Appendix A. The weight of the melt and the snap-off limit of a stretched solder joint

A weightless liquid cylinder pinned to two equal circular pads of radius a is stable at constant volume when the gap s between the pads is less than 2πa, and unstable when it is greater. Since the volume is V = πa²s, a stable cylindrical bridge holds

V > s³/(4π).   (A1)

This appendix drops the assumption of weightlessness. The first correction to (A1) is derived for a vertical joint, where it is proportional to the two-thirds power of the gravitational acceleration. It is then evaluated for a model of a molten Au–Sn joint drawn out by a placement tool.

A.1 Premises and energy

The pads are rigid, horizontal and coaxial, and the contact lines stay pinned at their edges. The solder is fully molten and incompressible, with uniform density ρ and uniform surface tension σ. The surrounding gas is at uniform pressure. The tool prescribes the gap, and its motion is taken to be quasi-static, so that the liquid is at rest at each gap. A shape is called stable if it is a local minimum of the energy at fixed s and V. The snap-off limit is defined as the gap at which the minimum near the cylinder ceases to exist.

Let z be the height above the lower pad, r(z) the radius of an axisymmetric joint, and g the acceleration of gravity, directed downward. The wetted areas are constant, so the energy that varies is that of the free surface plus the potential energy of the liquid. With the latter measured from the midplane,

E = 2πσ ∫ r √(1 + (dr/dz)²) dz + πρg ∫ (z − s/2) r² dz,   (A2)

where both integrals run from 0 to s.

We put x = z/a and L = s/a, and describe the shape by the fractional excess u(x) of the cross-section, r² = a²(1 + u). A prime denotes d/dx, and ⟨…⟩ denotes the average over 0 < x < L. Dividing (A2) by the surface energy 2πσas of the cylinder gives

Φ = ⟨√(1 + u + u′²/4)⟩ + (B/2)⟨(x − L/2)u⟩.   (A3)

Gravity appears through the Bond number

B = ρga²/σ = (a/ℓ)²,   (A4)

where ℓ = √(σ/(ρg)) is the capillary length. In the variable u both constraints are linear:

u(0) = u(L) = 0,   ⟨u⟩ = v.   (A5)

Here v is the fractional excess of the volume over that of the cylinder spanning the same gap, V = πa²s(1 + v). It is kept in the calculation because a tool that changes s at fixed V also changes v.

Expanding the square root in (A3) in powers of u and u′ gives 1 + u/2 + f₂ + f₃ + f₄ + …, with

f₂ = (u′² − u²)/8,
f₃ = (u³ − uu′²)/16,
f₄ = (6u²u′² − u′⁴ − 5u⁴)/128.   (A6)

The average of u/2 is fixed by the volume and has no influence on the shape.

A.2 Where weightlessness enters

Set B = 0 and v = 0. The energy then has no term of first order in the deformation, so the cylinder u = 0 is an equilibrium, and its stability is decided by ⟨f₂⟩. A function with equal end values and zero mean obeys Wirtinger's inequality,

⟨u′²⟩ ≥ k²⟨u²⟩,   k = 2π/L.   (A7)

Equality holds for combinations of sin kx and cos kx, and pinning removes the cosine. Hence ⟨f₂⟩ is positive for every admissible deformation when k > 1, while for k < 1 the deformation sin kx lowers the energy. This mode swells one half of the joint and thins the other. The threshold k = 1 is s = 2πa, and eliminating a in favour of V gives (A1).

Deformations that break the axial symmetry do not lower this threshold. For r = a[1 + ξ(x) cos mφ], with azimuth φ and integer m ≥ 1, the second-order change of area at fixed volume is proportional to ⟨ξ′² + (m² − 1)ξ²⟩. With pinned ends this is at least (π/L)²⟨ξ²⟩. It remains positive at L = 2π, and by continuity these modes remain stable for shapes close enough to the cylinder.

Weightlessness was used in the first step, the statement that the cylinder is an equilibrium. The gravitational term in (A3) is linear in u. It leaves the quadratic form ⟨f₂⟩ unchanged, but it exerts a force on the cylinder: the hydrostatic pressure varies with height, and a surface of uniform curvature cannot balance it.

To find the response to this force, keep f₂ and the gravitational term, with v = 0. The Euler–Lagrange equation is u″ + u = 2B(x − L/2) + constant, the constant being the multiplier of the volume constraint. For L < 2π the solution that satisfies (A5) is odd about the midplane and has zero constant:

u = 2B[(x − L/2) − (L/2) sin(x − L/2)/sin(L/2)].   (A8)

Now write

L = 2π(1 − δ),   θ = kx,

so that δ is the fractional distance of the gap below the weightless limit and θ runs from 0 to 2π. As δ → 0, (A8) approaches (2B/δ) sin θ. The weight drives the very mode whose stiffness vanishes at the limit, and the linear response diverges however small B is. The shift of the limit must therefore be found with f₃ and f₄ included.

A.3 The energy near the limit

Split the deformation into the critical mode and a remainder,

u = A sin θ + w,

where w vanishes at both ends, ⟨w⟩ = v and ⟨w sin θ⟩ = 0. A positive amplitude A means that the lower half of the joint is the thicker one.

The energy will contain a stiffness term of order δA², a nonlinear term of order A⁴ and a load term of order BA. To make these comparable we introduce a small ordering parameter η and count A as of order η, the quantities δ, v and w as of order η², and B as of order η³. All terms of Φ through η⁴ are then collected. In terms that are already of order η⁴, k may be set equal to 1.

In ⟨f₂⟩ the cross term between A sin θ and w vanishes, as an integration by parts and the condition ⟨w sin θ⟩ = 0 show. The critical mode contributes (k² − 1)A²/16, which is δA²/8 to the order kept. The remainder contributes ⟨w′² − w²⟩/8.

In ⟨f₃⟩ the term in A³ averages to zero, because it is odd about the midplane. The term linear in w is found by varying f₃ about u₁ = A sin θ and integrating by parts:

⟨w(3u₁² + u₁′² + 2u₁u₁″)⟩/16.

The bracket equals A²(3 sin²θ + cos²θ − 2 sin²θ) = A², a constant. This term is therefore A²v/16, whatever the shape of w.

It follows that w is determined by minimising ⟨w′² − w²⟩ under its constraints. The stationary point is a minimum by (A7), since the one mode that gives equality has been removed from w. The equation w″ + w = constant, with the end conditions, the prescribed mean and the orthogonality to sin θ, gives

w = v(1 − cos θ).

Its own contribution to Φ is −v²/8, which does not depend on A.

In ⟨f₄⟩ it suffices to insert u₁. With ⟨sin⁴θ⟩ = ⟨cos⁴θ⟩ = 3/8 and ⟨sin²θ cos²θ⟩ = 1/8, the result is −3A⁴/256.

Finally, x − L/2 = (θ − π)/k and ⟨(θ − π) sin θ⟩ = −1, so the gravitational term is −BA/2. Collecting the terms, with Φ₀ standing for those independent of A,

Φ = Φ₀ + εA²/8 − 3A⁴/256 − BA/2,   ε = δ + v/2.   (A9)

The gap and the volume enter through the single margin ε. Its meaning follows from

4πV/s³ = (1 + v)/(1 − δ)² = 1 + 2ε + O(η⁴).   (A10)

Thus 2ε is the fractional excess of solder over the weightless bound (A1).

The order of the terms omitted from (A9) follows from a symmetry. Reflecting the joint in its midplane and reversing gravity leaves the energy unchanged and sends (A, B) to (−A, −B). Since A and B are the quantities counted as of odd order, the energy as a function of A has no terms of odd order in η, and the omitted terms begin at η⁶.

A.4 The corrected limit

Setting dΦ/dA = 0 in (A9) gives the equilibrium condition

B = εA/2 − 3A³/32,   (A11)

and an equilibrium is stable when

d²Φ/dA² = ε/4 − 9A²/64 > 0.   (A12)

For B = 0 the cylinder A = 0 is stable at positive ε, which recovers (A1). For negative ε no amplitude satisfies (A12).

For B > 0 and ε > 0, the right side of (A11) rises from zero at A = 0 to a maximum of (4/9)ε^(3/2) at A = (4/3)√ε, and then falls. If B is below this maximum, there are two positive roots. The smaller satisfies (A12) and describes the stable, sagging joint. The larger is the top of the energy barrier that confines it. The remaining root is negative, with A² > 16ε/3, and is unstable.

As the tool widens the gap, ε decreases and the two positive roots approach each other. They merge when B = (4/9)ε^(3/2), and at smaller ε the energy (A9) has no minimum. The critical margin and the amplitude at that point are

ε_c = (9B/4)^(2/3) = (3a/(2ℓ))^(4/3),
A_c = (16B/3)^(1/3).   (A13)

Numerically, ε_c = 1.717 B^(2/3). The amplitude A_c is 3/2 times the linear estimate 2B/ε_c. Because the omitted energy terms are smaller than those kept by a factor of order η², the remainder in ε_c is of order B^(4/3).

The condition ε > ε_c can be read in three ways. First, among joints that have the volume of the cylinder (v = 0), the stable ones satisfy

s < 2πa(1 − ε_c).   (A14)

Second, by (A10), the solder needed to span a given gap is

V > [s³/(4π)] [1 + 2(3s/(4πℓ))^(4/3)].   (A15)

Here a has been replaced by s/(2π) inside ε_c, which changes the result at the order already omitted.

Third, a joint of fixed volume drawn out by the tool reaches its limit at

s_c = (4πV)^(1/3) (1 − 2ε_c/3).   (A16)

The factor 2/3, absent from (A14), arises because the gap and the relative volume change together. For V = 2π²a³, the volume that forms a cylinder at the weightless limit, stopping short of that limit by δ leaves an excess v = δ to first order, so that ε = 3δ/2.

Equations (A14) to (A16) hold to first order in ε_c under the premises of Section A.1, for B^(1/3) ≪ 1 and with δ and v of order B^(2/3) or smaller. They thus apply to nearly cylindrical joints whose gap is close to 2πa.

A.5 Size of the correction for a drawn Au–Sn joint

We represent the molten Au–Sn by a model liquid with an assumed density of 15000 kg/m³ and an assumed surface tension of 0.5 N/m. The figures below belong to this model and are evaluated from the leading-order formulas above. With g = 9.81 m/s², the capillary length is 1.84 mm.

Take pads of radius 50 µm and a solder volume 2π²a³ = 2.47 × 10⁶ µm³. Without weight, this joint becomes a cylinder and reaches its limit at the gap s₀ = 2πa = 314.2 µm. The hydrostatic pressure difference over that height is ρgs₀ = 46.2 Pa, against a capillary pressure σ/a = 10 kPa. The Bond number is B = 7.36 × 10⁻⁴.

Equation (A13) gives ε_c = 1.40 %, which is 19 times B. An estimate that took the fractional correction to be B itself would therefore be too small by more than a factor of ten.

By (A16), the tool reaches the snap-off limit at 311.2 µm, which is 2.93 µm short of the weightless value. For joints with the volume of the cylinder, (A14) lowers the limit by 4.40 µm. To hold the full gap s₀ against gravity, (A15) requires 2.80 % more solder than (A1).

The fractional change of radius is of order B^(1/3), whereas the fractional change of the limiting gap is of order B^(2/3). At the limit A_c = 0.158. To first order the radius is r = a[1 + (A/2) sin θ], so the joint bulges by 3.94 µm at one quarter of its height and is narrowed by the same amount at three quarters. This is 7.89 % of the pad radius.

The margin at which a joint of amplitude A is in equilibrium, ε = 2B/A + 3A²/16 by (A11), is plotted for a = 50 µm and B = 7.36 × 10⁻⁴, together with its two terms, the linear response and the position of the barrier in a weightless joint. As the tool widens the gap, ε falls and the joint moves down the stable branch at A < A_c, while the top of the barrier moves down the branch at A > A_c. The two meet at the minimum ε_c = 1.40 %, below which no stable joint exists.

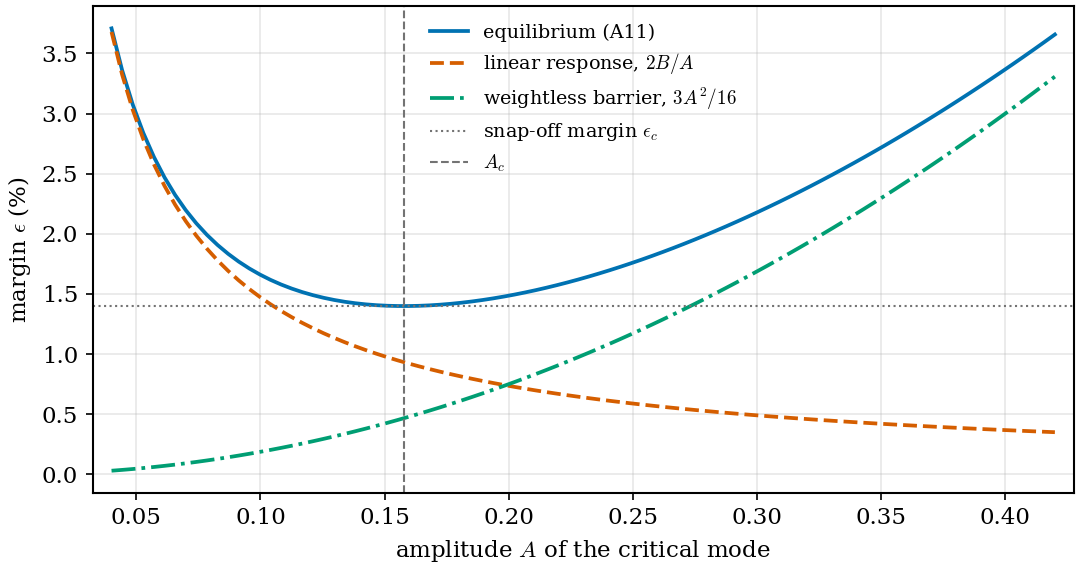

The table gives the correction for several pad radii, each with V = 2π²a³. The extra solder is 2ε_c, and the loss of gap in a pull at fixed volume is s₀ − s_c = (4π/3)aε_c.

a (µm) | B | extra solder (%) | loss of gap (µm)
10 | 2.94 × 10⁻⁵ | 0.327 | 0.0686
25 | 1.84 × 10⁻⁴ | 1.11 | 0.582
50 | 7.36 × 10⁻⁴ | 2.80 | 2.93
100 | 0.00294 | 7.05 | 14.8

The fractional extra solder grows as a^(4/3) and the loss of gap as a^(7/3). Both depend on the assumed properties through (ρ/σ)^(2/3), so doubling the ratio ρ/σ multiplies them by 1.59. Inverting (A13), the correction to the volume bound stays below a chosen fraction f when

a < (2/3) ℓ (f/2)^(3/4).   (A17)

For f = 1 %, the model joint meets this condition on pads of radius below 23 µm, corresponding to snap-off gaps below about 0.15 mm.